DENSITY AND BRIDGE ANGLE IN A COMPRESSED OXIDE LAYER: THE FIXED-BOND ASSUMPTION

1. The result and its premises

Model: an SiO₂ network of Si–O–Si bridges, taken as a compressed layer on silicon.

Symbols
- d: Si–O bond length, equal on both sides of a bridge
- θ: Si–O–Si angle, in radians inside all formulas
- D: Si–Si distance across the bridge
- ρ: mass density

Premises
(a) Topology and composition are fixed, so the mass of the network is constant.
(b) All Si–Si distances scale by one common factor, so V ∝ D³. The strain of the layer is thus taken as isotropic.
(c) All bridges have the same θ.
(d) The bond length d is fixed.

The two bonds and the Si–Si line form an isosceles triangle:

D = 2d sin(θ/2)

With (a) and (b), ρ ∝ D⁻³, hence

ln ρ = const − 3 ln d − 3 ln sin(θ/2)

Premise (d) makes the second term constant. Then

ρ ∝ sin⁻³(θ/2)
d ln ρ/dθ = −(3/2) cot(θ/2)

At an assumed stress-free angle θ₀ = 144° the slope is −0.851 percent per degree. Closing the bridge raises the density.

2. Where the assumption enters

Premise (d) enters at one step, the differentiation of ln d. Without it,

d ln ρ/dθ = −(3/2) cot(θ/2) − 3β,  β = d(ln d)/dθ

Geometry does not fix β. A force law does, together with the way the bridge is loaded. In a compressed layer the strain prescribes D, and the bridge divides the shortening between its bonds and its angle.

3. Energy of one bridge

Let u₁ and u₂ be the changes of the two bond lengths from d₀, and φ = θ − θ₀. To second order take

E = ½k_s(u₁² + u₂²) + ½k_θφ² + g(u₁ + u₂)φ

k_s is the stretching stiffness, k_θ the bending stiffness, g the stretch–bend coupling. Other energies of the network are left out of the model.

Write s = sin(θ₀/2), c = cos(θ₀/2), t = tan(θ₀/2). To first order the Si–Si distance changes by

δD = s(u₁ + u₂) + d₀cφ

Set u₁ = u + v and u₂ = u − v. The difference v drops out of δD and of the coupling term, and it adds k_s v² to E. The minimum therefore has v = 0, which leaves

E = k_s u² + ½k_θφ² + 2guφ
δD = 2su + d₀cφ

4. Sharing the compression

Minimise E at given δD, with multiplier λ:

2k_s u + 2gφ = 2sλ
k_θφ + 2gu = d₀cλ

Eliminate λ:

d₀c(k_s u + gφ) = s(k_θφ + 2gu)

Define two pure numbers,

κ = k_θ/(k_s d₀²),  γ = g/(k_s d₀)

and divide by k_s d₀²cφ. With β = u/(d₀φ),

β + γ = κt + 2γtβ
β = (κt − γ)/(1 − 2γt)

Insert this in the slope at θ₀:

d ln ρ/dθ = −(3/2) cot(θ₀/2) · (1 + r)
r = 2tβ = 2t(κt − γ)/(1 − 2γt)

To first order in κ and γ the correction is

r ≈ 2κt² − 2γt

Conditions
- E has a minimum at u = φ = 0 if κ > 2γ².
- Compression closes the angle if, in addition, 2γt < 1. This follows from
  φ = (δD/D₀) · 2t(1 − 2γt)/(1 − 4γt + 2κt²), with D₀ = 2d₀s.
  The denominator equals (1 − 2γt)² + 2t²(κ − 2γ²), which is positive under the first condition.

5. Reading the two terms

The term 2κt² comes from the load. Compression along the Si–Si line shortens the bonds while it closes the angle, so β gains a positive part. One factor t comes from the division of the load: near a straight bridge, bending changes D weakly and the bonds take a larger share. The second factor t comes from comparing this share with the small slope (3/2)/t.

The term −2γt comes from the coupling. For g > 0, closing the angle favours longer bonds, and longer bonds lower the density.

Under the conditions of section 4 the two effects cancel at γ = κt, that is at

g = k_θt/d₀

Below this value the fixed-bond formula understates the density gain per degree. Above it, the formula overstates the gain.

The load matters for the sign. Suppose a torque sets φ and no force acts along the Si–Si line. Then ∂E/∂u = 0 gives u = −gφ/k_s, so β = −γ and r = −2γt. The same bridge then has a negative correction for every g > 0. A value of β found under one load cannot be carried over to the other.

6. Size in the compressed layer

Assumed parameters of the model layer:
- d₀ = 1.6 Å
- k_s = 30 eV/Å²
- k_θ = 1 eV/rad²
- g = 1 eV/(Å rad)

They give κ = 0.0130, γ = 0.0208 and t = 3.08. Both conditions of section 4 hold. The coupling at which the correction would vanish is 1.92 eV/(Å rad), above the assumed g.

Correction r to the fixed-bond slope:
- compression, coupling set to zero: 24.7 percent
- compression, with coupling: 13.6 percent
- first-order form of the latter: 11.8 percent
- torque without Si–Si force: −12.8 percent

For the compressed layer the slope changes from −0.851 to −0.966 percent per degree.

The coupling g is varied in the plot of the correction r, with θ₀ = 144°, d₀ = 1.6 Å, k_s = 30 eV/Å² and k_θ = 1 eV/rad² held fixed. Under compression r changes sign at g = 1.92 eV/(Å rad), while under a torque without Si–Si force it is negative for every g > 0. The first-order form crosses zero at the same coupling but understates the size of the correction on either side.

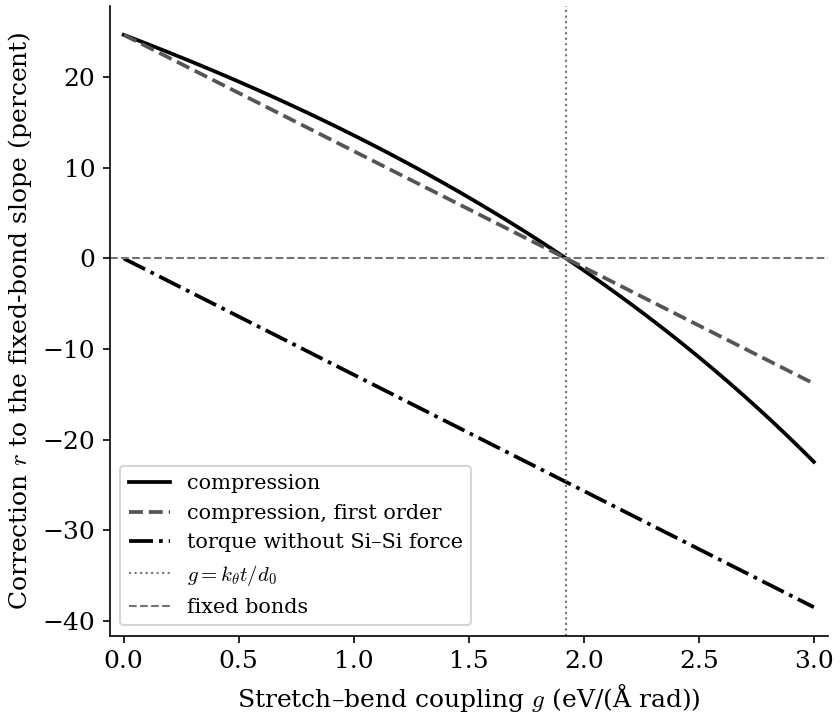

Now let the layer be denser than its stress-free state by an assumed 3 percent. How far have its bridges closed? The linear relation, with δ ln ρ = ln(1 + x) and x the fractional density excess, gives
- fixed bonds: 3.47°
- responding bonds: 3.06°

In the second case the bonds shorten by 0.118 percent. They supply the fraction r/(1 + r) of δ ln ρ, which is 12.0 percent. A small bond strain counts because ln d enters ln ρ with the factor 3, while the angle enters through the small cotangent.

The linear step can be removed. The density excess fixes D/D₀ = (1 + x)^(−1/3). For fixed bonds the angle follows from

sin(θ/2) = s(1 + x)^(−1/3)

For responding bonds, put d = D/(2 sin(θ/2)) into the same quadratic energy and minimise over θ. The closures become
- fixed bonds: 3.31°
- responding bonds: 3.01°

Both are smaller than their linear values, and their order is unchanged: with these parameters, the fixed-bond formula overstates the closure inferred from a given density excess.

7. Result

With premises (a) to (c) and the quadratic bridge energy, the slope at the stress-free angle under compression is

d ln ρ/dθ = −(3/2) cot(θ₀/2) · [1 + 2t(κt − γ)/(1 − 2γt)]

The fixed-bond result is recovered for κ → 0 and γ → 0, the limit of bonds much stiffer than both the bending and the coupling. For the assumed layer the bracket is 1.14.